# Wind force on a weak defect: the Born pseudopotential formula

## Statement

A defect scatters drifting conduction electrons and takes up the momentum they lose. The rate of this momentum transfer is the wind force $\mathbf F$. Let $V(\mathbf r)$ be the potential energy of an electron in the field of the defect, screening included, with the Fourier transform

$$V(\mathbf q)=\int V(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r .$$

It has the dimension energy times volume. To lowest order in $V$ and in the electron drift velocity $\mathbf v_d$,

$$\boxed{\;\mathbf F=\frac{m^2\,\mathbf v_d}{12\pi^3\hbar^3}\int_0^{2k_F}q^3\,|V(q)|^2\,dq\;}$$

where $m$ is the electron mass in the band and $k_F$ the Fermi wave number. The force points along the electron drift. With $n$ electrons per volume and the elementary charge $e>0$, the current density is $\mathbf j=-ne\,\mathbf v_d$, so the force is opposite to the conventional current.

The premises are:

1. **Electrons.** They occupy plane waves in a volume $\Omega$, with energy $\varepsilon_k=\hbar^2k^2/2m$ and two spin states per $\mathbf k$. The Fermi energy is $E_F=\hbar^2k_F^2/2m$.
2. **Drift.** The occupation is a zero-temperature Fermi sphere displaced by $m\mathbf v_d/\hbar$. Terms of first order in $\mathbf v_d$ are kept.
3. **Defect.** The potential is real, static, spherically symmetric and independent of spin. The defect does not recoil, so collisions are elastic.
4. **Weak scattering.** Transition rates follow from the golden rule with the first-order matrix element of $V$.
5. **Momentum balance.** All momentum lost in these collisions goes to the defect. The direct force of the applied field on the charge of the defect is a separate term and is not part of $\mathbf F$.
6. **Convergence.** The function $q^3|V(q)|^2$ is integrable at $q=0$.

## Proof

### Step 1: transition rate

For normalised plane waves the matrix element is

$$\langle\mathbf k'|V|\mathbf k\rangle=\frac1\Omega\int e^{-i(\mathbf k'-\mathbf k)\cdot\mathbf r}\,V(\mathbf r)\,d^3r=\frac{V(\mathbf q)}{\Omega},\qquad \mathbf q=\mathbf k'-\mathbf k .$$

The golden rule then gives

$$w_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{|V(q)|^2}{\Omega^2}\,\delta(\varepsilon_k-\varepsilon_{k'}) .$$

This rate is symmetric, $w_{\mathbf k\mathbf k'}=w_{\mathbf k'\mathbf k}$, because $|V|$ depends on the length of $\mathbf q$ alone.

### Step 2: momentum given to the defect

A transition $\mathbf k\to\mathbf k'$ hands the momentum $\hbar(\mathbf k-\mathbf k')$ to the defect. It needs an occupied initial state and an empty final state. With the factor 2 for spin,

$$\mathbf F=2\sum_{\mathbf k,\mathbf k'}\hbar(\mathbf k-\mathbf k')\,w_{\mathbf k\mathbf k'}\,f_{\mathbf k}(1-f_{\mathbf k'}) .$$

The term with $f_{\mathbf k}f_{\mathbf k'}$ changes sign when $\mathbf k$ and $\mathbf k'$ are exchanged, so its sum is zero. Hence

$$\mathbf F=2\sum_{\mathbf k,\mathbf k'}\hbar(\mathbf k-\mathbf k')\,w_{\mathbf k\mathbf k'}\,f_{\mathbf k}.$$

### Step 3: displaced Fermi sphere

Let $f_0(\varepsilon)$ be the equilibrium occupation. Since $\nabla_{\mathbf k}\varepsilon_k=\hbar^2\mathbf k/m$, the displacement by $m\mathbf v_d/\hbar$ gives to first order

$$f_{\mathbf k}=f_0(\varepsilon_k)-\hbar\,\mathbf k\cdot\mathbf v_d\,\frac{df_0}{d\varepsilon}
=f_0(\varepsilon_k)+\hbar\,\mathbf k\cdot\mathbf v_d\,\delta(\varepsilon_k-E_F).$$

The second form uses the zero-temperature step function. It is to be read under an integral over $\mathbf k$.

The equilibrium term gives no force. Energy conservation makes $f_0(\varepsilon_k)=f_0(\varepsilon_{k'})$, so the summand is again odd under the exchange of $\mathbf k$ and $\mathbf k'$. For the drift term, replace each sum by $\Omega/(2\pi)^3$ times an integral. The volume cancels and

$$\mathbf F=\frac{\hbar}{16\pi^5}\int\! d^3k\int\! d^3k'\,(\mathbf k-\mathbf k')(\mathbf k\cdot\mathbf v_d)\,|V(q)|^2\,\delta(\varepsilon_k-\varepsilon_{k'})\,\delta(\varepsilon_k-E_F).$$

The prefactor is $2\cdot2\pi\hbar/(2\pi)^6$.

### Step 4: symmetry

The product of the two delta functions is symmetric in $\mathbf k$ and $\mathbf k'$. Averaging the integrand with its exchanged copy therefore replaces

$$(\mathbf k-\mathbf k')(\mathbf k\cdot\mathbf v_d)\quad\text{by}\quad \tfrac12\,\mathbf q\,(\mathbf q\cdot\mathbf v_d).$$

The remaining weight is unchanged when $\mathbf k$ and $\mathbf k'$ are rotated together. The integral over $q_iq_j$ is thus an isotropic tensor, and $q_iq_j$ may be replaced by $q^2\delta_{ij}/3$. This gives

$$\mathbf F=\frac{\hbar\,\mathbf v_d}{96\pi^5}\int\! d^3k\int\! d^3k'\,q^2|V(q)|^2\,\delta(\varepsilon_k-\varepsilon_{k'})\,\delta(\varepsilon_k-E_F).$$

### Step 5: integration over the Fermi surface

In spherical coordinates, $d\varepsilon_k=(\hbar^2k/m)\,dk$. Each delta function reduces a volume integral to a surface integral,

$$\int d^3k\,\delta(\varepsilon_k-E_F)\,(\ldots)=\frac{mk_F}{\hbar^2}\int d\Omega_{\mathbf k}\,(\ldots).$$

Both wave vectors now have length $k_F$. If $\theta$ is the angle between them,

$$q^2=2k_F^2(1-\cos\theta),\qquad \sin\theta\,d\theta=\frac{q\,dq}{k_F^2},\qquad 0\le q\le2k_F .$$

For fixed $\mathbf k$, the solid angle element of $\mathbf k'$ integrated over azimuth is $2\pi q\,dq/k_F^2$. The integral over the directions of $\mathbf k$ gives $4\pi$. The double integral is therefore

$$\left(\frac{mk_F}{\hbar^2}\right)^2 4\pi\,\frac{2\pi}{k_F^2}\int_0^{2k_F}q^3|V(q)|^2dq
=\frac{8\pi^2m^2}{\hbar^4}\int_0^{2k_F}q^3|V(q)|^2dq .$$

Multiplication by $\hbar\mathbf v_d/(96\pi^5)$ gives the stated formula. $\blacksquare$

## Consequences

**Sign of the potential.** The force contains $|V|^2$. Potentials $V$ and $-V$ give the same force, in magnitude and direction.

**Transport cross-section.** In the first Born approximation the differential cross-section is $(m/2\pi\hbar^2)^2|V(q)|^2$. With $1-\cos\theta=q^2/2k_F^2$ and the solid angle element of Step 5,

$$\sigma_{\rm tr}=\int(1-\cos\theta)\,\frac{d\sigma}{d\Omega}\,d\Omega
=\frac{m^2}{4\pi\hbar^4k_F^4}\int_0^{2k_F}q^3|V(q)|^2dq .$$

Since $n=k_F^3/3\pi^2$, the wind force becomes

$$\mathbf F=n\,\hbar k_F\,\sigma_{\rm tr}\,\mathbf v_d .$$

**Defect resistivity.** Let a density $n_d$ of identical, independently scattering defects be the sole sink of electron momentum. In a steady state the field $E$ supplies momentum to the electrons at the rate $neE$ per volume, and the defects receive $n_dF$. Equality gives $E=n_dF/(ne)$. The resistivity $\rho_d=E/j$ then satisfies

$$F=\frac{n e\,\rho_d}{n_d}\,j .$$

**Contact potential.** For $V(q)=V_0$ the formula gives

$$F=\frac{m^2k_F^4V_0^2v_d}{3\pi^3\hbar^3}.$$

A direct count confirms the prefactor. A constant matrix element scatters equally into all directions, so the mean final momentum is zero. The total scattering rate of an electron with wave number $k$ is

$$\frac{2\pi}{\hbar}\frac{V_0^2}{\Omega^2}\,\frac{\Omega}{8\pi^3}\,\frac{4\pi mk}{\hbar^2}=\frac{mkV_0^2}{\pi\hbar^3\Omega}.$$

Each electron loses its momentum $\hbar\mathbf k$ at this rate. Summation over both spins gives

$$\mathbf F=\frac{mV_0^2}{4\pi^4\hbar^2}\int d^3k\,f_{\mathbf k}\,k\,\mathbf k .$$

With the drift term of Step 3, the integral is $4\pi mk_F^4\mathbf v_d/(3\hbar)$, and the same force follows.

## Empty-core ion in a metal

### Bare potential

Consider one extra ion of valence $Z$ in a free-electron metal whose other ions are smeared into a uniform background. The Ashcroft empty-core pseudopotential, with core radius $R_c$, is

$$w(r)=0\quad(r<R_c),\qquad w(r)=-\frac{Ze^2}{4\pi\varepsilon_0r}\quad(r>R_c).$$

The angular part of its Fourier transform gives $4\pi\sin(qr)/(qr)$, so that

$$w(q)=-\frac{Ze^2}{\varepsilon_0q}\int_{R_c}^{\infty}\sin(qr)\,dr .$$

The Coulomb tail is defined by a factor $e^{-\mu r}$ with $\mu\to0^+$. With this factor,

$$\int_{R_c}^{\infty}e^{-\mu r}\sin(qr)\,dr=e^{-\mu R_c}\,\frac{\mu\sin(qR_c)+q\cos(qR_c)}{\mu^2+q^2}\;\longrightarrow\;\frac{\cos(qR_c)}{q}.$$

Hence

$$w(q)=-\frac{Ze^2}{\varepsilon_0q^2}\cos(qR_c).$$

### Screening

Let the electrons screen the ion by the linear Thomas–Fermi response. A total potential energy $V$ changes their density by $\delta n=-(dn/dE_F)V$. From $n=(2mE_F/\hbar^2)^{3/2}/3\pi^2$,

$$\frac{dn}{dE_F}=\frac{mk_F}{\pi^2\hbar^2}.$$

Poisson's equation gives the induced potential energy $e^2\delta n(q)/(\varepsilon_0q^2)$. Adding it to $w$ yields

$$V(q)=w(q)-\frac{k_{TF}^2}{q^2}V(q),\qquad k_{TF}^2=\frac{e^2mk_F}{\pi^2\hbar^2\varepsilon_0},$$

and therefore

$$V(q)=-\frac{Ze^2}{\varepsilon_0}\,\frac{\cos(qR_c)}{q^2+k_{TF}^2}.$$

This potential is finite at $q=0$, so premise 6 holds.

### Force

Set $q=2k_Fx$ and $s=k_{TF}/2k_F$. The four powers of $2k_F$ from $q^3dq$ cancel those from the squared denominator:

$$F=\frac{m^2v_d}{12\pi^3\hbar^3}\left(\frac{Ze^2}{\varepsilon_0}\right)^2J,\qquad
J=\int_0^1\frac{x^3\cos^2(2k_FR_cx)}{(x^2+s^2)^2}\,dx .$$

For a point ion, $R_c=0$, the substitution $u=x^2$ gives

$$J_0=\frac12\left[\ln\!\left(1+\frac1{s^2}\right)-\frac1{1+s^2}\right].$$

Because $\cos^2\le1$, this is an upper bound, $J\le J_0$. Within this model the empty core cannot increase the wind force at fixed $Z$, $k_F$ and $v_d$.

## Numerical illustration

Take a model trivalent metal line as a stand-in for aluminium. Its assumed parameters are the valence $Z=$ 3, the electron density $n=$ 1.8 × 10²³ cm$^{-3}$, the core radius $R_c=$ 0.6 Å, and a band mass equal to the free-electron mass. The given current density is 10⁶ A/cm$^2$. The defect is the extra empty-core ion described above.

| Quantity | Formula | Value |
|---|---|---|
| Fermi wave number | $k_F=(3\pi^2n)^{1/3}$ | 17.5 nm$^{-1}$ |
| Screening wave number | $k_{TF}=(e^2mk_F/\pi^2\hbar^2\varepsilon_0)^{1/2}$ | 20.5 nm$^{-1}$ |
| Drift speed | $v_d=j/(ne)$ | 0.347 m/s |
| Relative displacement of the Fermi sphere | $mv_d/(\hbar k_F)$ | 1.71 × 10⁻⁷ |
| Scattering integral | $J$ | 0.0513 |
| Point-ion bound | $J_0$ | 0.309 |
| Transport cross-section | $\sigma_{\rm tr}$ | 0.0223 nm$^2$ |

The relative displacement is below one part in a million, consistent with the expansion in $v_d$. Inserting $J$ into the force formula gives

$F=$ 2.56 × 10⁻¹⁵ N, or 16.0 meV/µm.

This is the wind force on the ion in the Born approximation of the model. It points along the electron drift, against the conventional current.

The wind force $F$ is plotted against the core radius $R_c$, with $Z=$ 3, $n=$ 1.8 × 10²³ cm$^{-3}$ and $j=$ 10⁶ A/cm$^2$ held fixed. It starts at the point-ion bound of 96.2 meV/µm, falls to a minimum close to the assumed radius of 0.6 Å, and rises again for larger cores while staying below the bound.

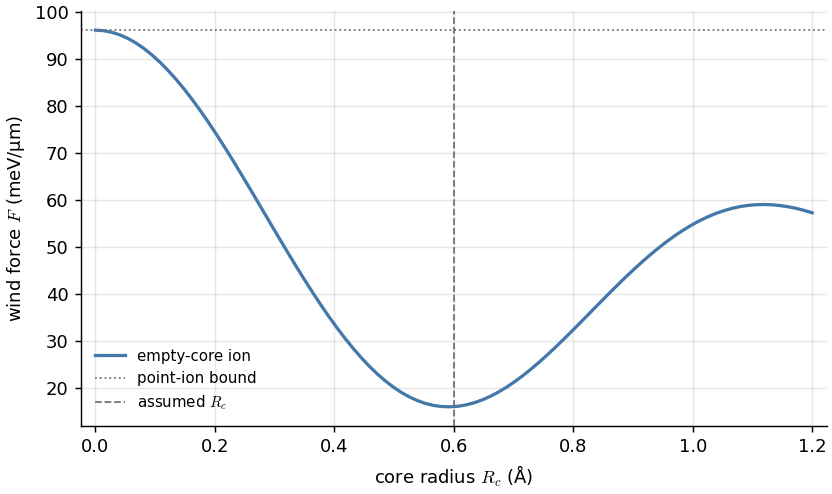

